Appendix. Unidirectional rates seen by a tracer in a step sequence

1. System and conventions

A model memory-oxide film lacks part of its oxygen and takes it up from water vapour, while hydrogen gas is released. The label is ¹⁸O. The assumed mechanism has three steps, each treated as elementary:

Step 1: H₂O(gas) + V(surface) + 2 * ⇌ O(surface) + 2 H*
Step 2: O(surface) + V(film) ⇌ V(surface) + O(film)
Step h: 2 H* ⇌ H₂(gas) + 2 *

Here V is a neutral oxygen vacancy, * is an empty hydrogen site and H* is a hydrogen atom on such a site. The three steps add up to

H₂O(gas) + V(film) ⇌ O(film) + H₂(gas).

Oxygen passes through steps 1 and 2, which form the label path. Step h moves no oxygen and lies off this path.

The forward and backward rates of step i are rᵢ and r₋ᵢ. They are positive and count events per unit area and time. Forward means the direction from left to right as written. The oxygen of the water vapour is pool 0, the surface oxygen is pool 1 and the film oxygen is pool 2. Pools 0 and 2 are the end pools. The labelled fraction of the oxygen in pool k is xₖ.

The following premises hold throughout.

(a) The surface is at steady state, so all steps have the same net rate J = r₁ − r₋₁ = r₂ − r₋₂ = rₕ − r₋ₕ.
(b) Labelled and unlabelled atoms have equal rate constants.
(c) Each pool is well mixed: an atom's next move does not depend on where the atom came from.
(d) The compositions and labelled fractions of the end pools are held fixed during the interval considered.

The unidirectional rate v₊ is the rate at which the film receives oxygen atoms whose last end pool was the gas. The rate v₋ is the rate at which the gas receives oxygen atoms whose last end pool was the film.

2. Result

For the two-step label path,

v₊ = r₁r₂/(r₋₁ + r₂),  v₋ = r₋₁r₋₂/(r₋₁ + r₂),  (1)

v₊ − v₋ = J,  v₊/v₋ = (r₁/r₋₁)(r₂/r₋₂).  (2)

For a label path of n steps in series, with end pools 0 and n, define

G₀ = 1,  Gₖ = (r₋₁/r₁)(r₋₂/r₂)…(r₋ₖ/rₖ).  (3)

Then

1/v₊ = G₀/r₁ + G₁/r₂ + … + Gₙ₋₁/rₙ,  v₋ = Gₙv₊.  (4)

When every step of the path is at equilibrium, rₖ = r₋ₖ and each Gₖ equals 1. Both unidirectional rates then have the common value v, with

1/v = 1/r₁ + 1/r₂ + … + 1/rₙ.  (5)

3. First derivation: balances of the label

This route treats the label as a conserved quantity that flows through the pools. It starts with a path of n steps.

A forward event of step k takes an atom from pool k−1, and this atom is labelled with probability xₖ₋₁. A backward event takes an atom from pool k, labelled with probability xₖ. The net flow of label through step k is therefore

F = rₖxₖ₋₁ − r₋ₖxₖ.  (6)

At steady state no intermediate pool gains or loses label, so F has the same value for every k from 1 to n.

Multiply equation (6) by Gₖ₋₁/rₖ. Since Gₖ₋₁r₋ₖ/rₖ = Gₖ, this gives

F Gₖ₋₁/rₖ = Gₖ₋₁xₖ₋₁ − Gₖxₖ.  (7)

Now add equation (7) for k = 1 to n. On the right-hand side each intermediate term appears once with a plus sign and once with a minus sign, so the end terms remain:

F (G₀/r₁ + G₁/r₂ + … + Gₙ₋₁/rₙ) = x₀ − Gₙxₙ.  (8)

Let S denote the sum in brackets. Then

F = x₀/S − (Gₙ/S)xₙ.  (9)

To identify the two coefficients, label all oxygen in the gas and none in the film: x₀ = 1 and xₙ = 0. Every atom that leaves the gas is then labelled and every atom that leaves the film is unlabelled. In the intermediate pools, at steady state, the label marks exactly those atoms whose last end pool was the gas. No label returns from the film, so F is the rate at which such atoms arrive there. Hence v₊ = 1/S.

With x₀ = 0 and xₙ = 1, the label marks the atoms whose last end pool was the film. They reach the gas at the rate −F = Gₙ/S, so v₋ = Gₙ/S. This proves equation (4), and equation (9) becomes

F = v₊x₀ − v₋xₙ.  (10)

The difference of the two rates follows from a third choice of label. Set xₖ = 1 in every pool. Equation (6) then gives F = rₖ − r₋ₖ = J for every step, so this choice satisfies all the balances. Equation (10) gives F = v₊ − v₋ for the same choice. Hence v₊ − v₋ = J.

The ratio is v₊/v₋ = 1/Gₙ, which is the product of rₖ/r₋ₖ over the steps of the label path.

For n = 2 the sum is

S = 1/r₁ + r₋₁/(r₁r₂) = (r₋₁ + r₂)/(r₁r₂).

Its inverse is v₊ in equation (1). Multiplication of this inverse by G₂ = r₋₁r₋₂/(r₁r₂) gives v₋. At equilibrium each Gₖ is 1, and S reduces to the sum in equation (5).

4. Second derivation: histories of single atoms

This route uses no labelled fractions. It follows one oxygen atom from its arrival on the surface to its departure, and then counts arrivals and departures.

4a. Two steps

Let N be the number of surface oxygen atoms per unit area. Each of them leaves for the gas with probability r₋₁/N per unit time and for the film with probability r₂/N per unit time. The probability that it is still on the surface a time t after its arrival is exp[−(r₋₁ + r₂)t/N]. The probability p that it finally leaves for the film is

p = ∫₀^∞ (r₂/N) exp[−(r₋₁ + r₂)t/N] dt = r₂/(r₋₁ + r₂).  (11)

Atoms arrive from the gas at the rate r₁, and a fraction p of them goes on to the film. Atoms arrive from the film at the rate r₋₂, and a fraction 1 − p of them goes on to the gas. Therefore

v₊ = r₁p,  v₋ = r₋₂(1 − p).  (12)

Substitution of p gives equation (1). Division of the two rates, with p/(1 − p) = r₂/r₋₁, gives the ratio in equation (2).

The difference follows from a count at step 1. Let b be the rate at which atoms from the gas return to the gas without having reached the film. Each atom that enters from the gas either passes to the film or returns, so

r₁ = v₊ + b.  (13)

At steady state each atom that leaves for the gas had entered either from the gas or from the film, so

r₋₁ = b + v₋.  (14)

Subtraction gives v₊ − v₋ = r₁ − r₋₁ = J.

4b. Longer paths

A longer path is built up one step at a time. Let Vₘ and V₋ₘ be the forward and backward unidirectional rates between the gas and pool m, with pool m treated as an end pool. For m = 1 they are V₁ = r₁ and V₋₁ = r₋₁.

Add step m+1, so that pool m becomes an intermediate. The next move of an atom in pool m is forward with probability

α = rₘ₊₁/(r₋ₘ + rₘ₊₁)

and backward with probability 1 − α. After a backward move, let q be the probability that the atom reaches the gas before it returns to pool m. By the definition of V₋ₘ, q = V₋ₘ/r₋ₘ.

The atom may make any number j of excursions that end back in pool m before it moves forward. The probability that it reaches pool m+1 before the gas is the sum over these histories:

pₘ = α Σⱼ [(1 − α)(1 − q)]ʲ = α/[α + (1 − α)q] = rₘ₊₁/(V₋ₘ + rₘ₊₁),  (15)

where j runs from 0 to infinity. The extended path has the rates

Vₘ₊₁ = Vₘpₘ,  V₋₍ₘ₊₁₎ = r₋₍ₘ₊₁₎(1 − pₘ).  (16)

Their ratio is

V₋₍ₘ₊₁₎/Vₘ₊₁ = (V₋ₘ/Vₘ)(r₋₍ₘ₊₁₎/rₘ₊₁).  (17)

Since V₋₁/V₁ = r₋₁/r₁ = G₁, repeated use of equation (17) gives V₋ₘ/Vₘ = Gₘ. The inverse of the first rate in equation (16) is then

1/Vₘ₊₁ = 1/Vₘ + Gₘ/rₘ₊₁.  (18)

Starting from 1/V₁ = 1/r₁, this recursion builds the sum in equation (4), with v₊ = Vₙ and v₋ = V₋ₙ. At equilibrium each added step contributes 1/rₘ₊₁, which is equation (5). The count in equations (13) and (14) applies unchanged to the longer path, so the difference of the two rates is again J.

5. What the ratio says about the driving force

Let w and h be the activities of water vapour and hydrogen gas. Let y, z and u be the occupied fractions of the surface oxygen sites, the hydrogen sites and the film oxygen sites. For mass-action kinetics with randomly occupied sites,

r₁ = k₁w(1 − y)(1 − z)²,  r₋₁ = k₋₁yz²,
r₂ = k₂y(1 − u),  r₋₂ = k₋₂(1 − y)u,
rₕ = kₕz²,  r₋ₕ = k₋ₕh(1 − z)².

With Kᵢ = kᵢ/k₋ᵢ, the tracer ratio becomes

v₊/v₋ = K₁K₂ [w(1 − u)/u] [(1 − z)/z]².  (19)

The surface oxygen fraction y has cancelled. The hydrogen coverage z remains, because step h, which would remove it, is not on the label path. Multiplication by rₕ/r₋ₕ gives

(v₊/v₋)(rₕ/r₋ₕ) = K₁K₂Kₕ w(1 − u)/(uh) = exp(−ΔG/RT),  (20)

where ΔG is the molar Gibbs energy change of the overall reaction at the prevailing composition. The tracer ratio alone gives the part that belongs to the label path:

v₊/v₋ = exp[−(ΔG₁ + ΔG₂)/RT].  (21)

The two exponentials agree if and only if rₕ = r₋ₕ. By premise (a), this requires J = 0. For J > 0 the ratio rₕ/r₋ₕ exceeds 1, and v₊/v₋ is smaller than exp(−ΔG/RT). In the limit in which rₕ and r₋ₕ grow without bound at fixed J, their ratio tends to 1 and the tracer ratio tends to that of the overall reaction.

6. Worked example

The model film is held at 700 K. The assumed rates, in nm⁻² s⁻¹, are r₁ = 0.05, r₋₁ = 0.03, r₂ = 0.06 and r₋ₕ = 0.01. The assumed density of surface oxygen is N = 5 nm⁻².

The net rate is J = r₁ − r₋₁ = 0.0200 nm⁻² s⁻¹. Premise (a) then fixes the two remaining rates: r₋₂ = r₂ − J = 0.0400 nm⁻² s⁻¹ and rₕ = r₋ₕ + J = 0.0300 nm⁻² s⁻¹.

Equation (1) gives

v₊ = 0.0333 nm⁻² s⁻¹,
v₋ = 0.0133 nm⁻² s⁻¹.

Their difference is 0.0200 nm⁻² s⁻¹, equal to J. Their ratio is 2.50, equal to the product of r₁/r₋₁ = 1.67 and r₂/r₋₂ = 1.50.

The rate v₊ is smaller than both r₁ and r₂. This follows from equation (1) and premise (a), which give r₁ − v₊ = r₁r₋₁/(r₋₁ + r₂) and r₂ − v₊ = r₂r₋₂/(r₋₁ + r₂), both positive.

If the film is labelled and the gas is not, label enters the gas at the rate v₋ although the film gains oxygen. By equation (10), the net flow of label vanishes when x₂/x₀ = v₊/v₋. For x₀ = 0.2 this happens at x₂ = 0.500, not at equal labelled fractions.

From equation (21), the Gibbs energy change along the label path is −5.33 kJ/mol. From equation (20), that of the overall reaction is −11.7 kJ/mol. The difference belongs to step h.

The limit of large rₕ and r₋ₕ at fixed J, taken at the end of section 5, is illustrated by plotting both Gibbs energy changes against r₋ₕ, with r₁ = 0.05, r₋₁ = 0.03 and r₂ = 0.06 nm⁻² s⁻¹ held fixed at 700 K. The value for the label path stays constant, while that for the overall reaction is more negative and approaches it as r₋ₕ grows.

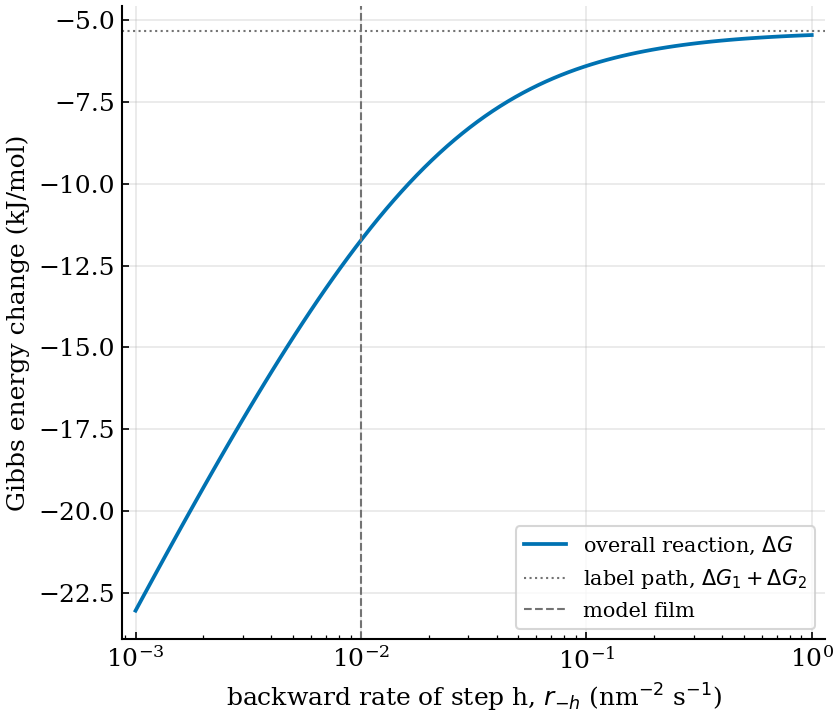

The approach to the steady flow of label can also be calculated. At t = 0 the vapour is switched from unlabelled to fully labelled at unchanged total rates, while the film stays unlabelled. The labelled fraction of the surface oxygen obeys

N dx₁/dt = r₁ − (r₋₁ + r₂)x₁,  x₁(0) = 0.

The flow of label into the film is therefore

r₂x₁ = v₊[1 − exp(−t/τ)],  τ = N/(r₋₁ + r₂).

In the model τ = 55.6 s. After 3τ the flow has reached the fraction 0.950 of v₊.

7. What each route assumes

Both routes use premises (a) to (d). They also take the label path to be a single series of pools in which each event moves one oxygen atom. Neither route needs a rate law: the rates rᵢ may depend on coverage in any way, provided they are constant in time. The mass-action form enters in section 5.

The first route uses premise (c) in the form of equation (6): both streams that leave a pool carry the labelled fraction of that pool. It also needs a steady distribution of label. It makes no statement about how long a single atom stays in a pool.

The second route uses premise (c) in the form of a branching probability that is the same for all atoms in a pool, whatever their origin. Equation (11) further assumes a constant probability of departure per unit time, and hence an exponential distribution of residence times. The steady result needs less. If all departing atoms share one branching probability p, then p must equal the forward share of all departures, r₂/(r₋₁ + r₂), whatever the distribution of residence times.

A surface with two kinds of oxygen site, a and b, that do not exchange atoms shows what premise (c) contributes. Let the path be at equilibrium. In a common unit of rate, let sites a have r₁ = 4 and r₂ = 1, and let sites b have r₁ = 1 and r₂ = 4. Equation (5), applied to each kind separately, gives v = 4/5 for each and 8/5 in total. The summed step rates are r₁ = 5 and r₂ = 5, and equation (5) applied to these sums gives 5/2. The second value is wrong for this surface, because an atom's next move depends on the kind of site it occupies. The result must then be applied to each kind of site separately, and the unidirectional rates added.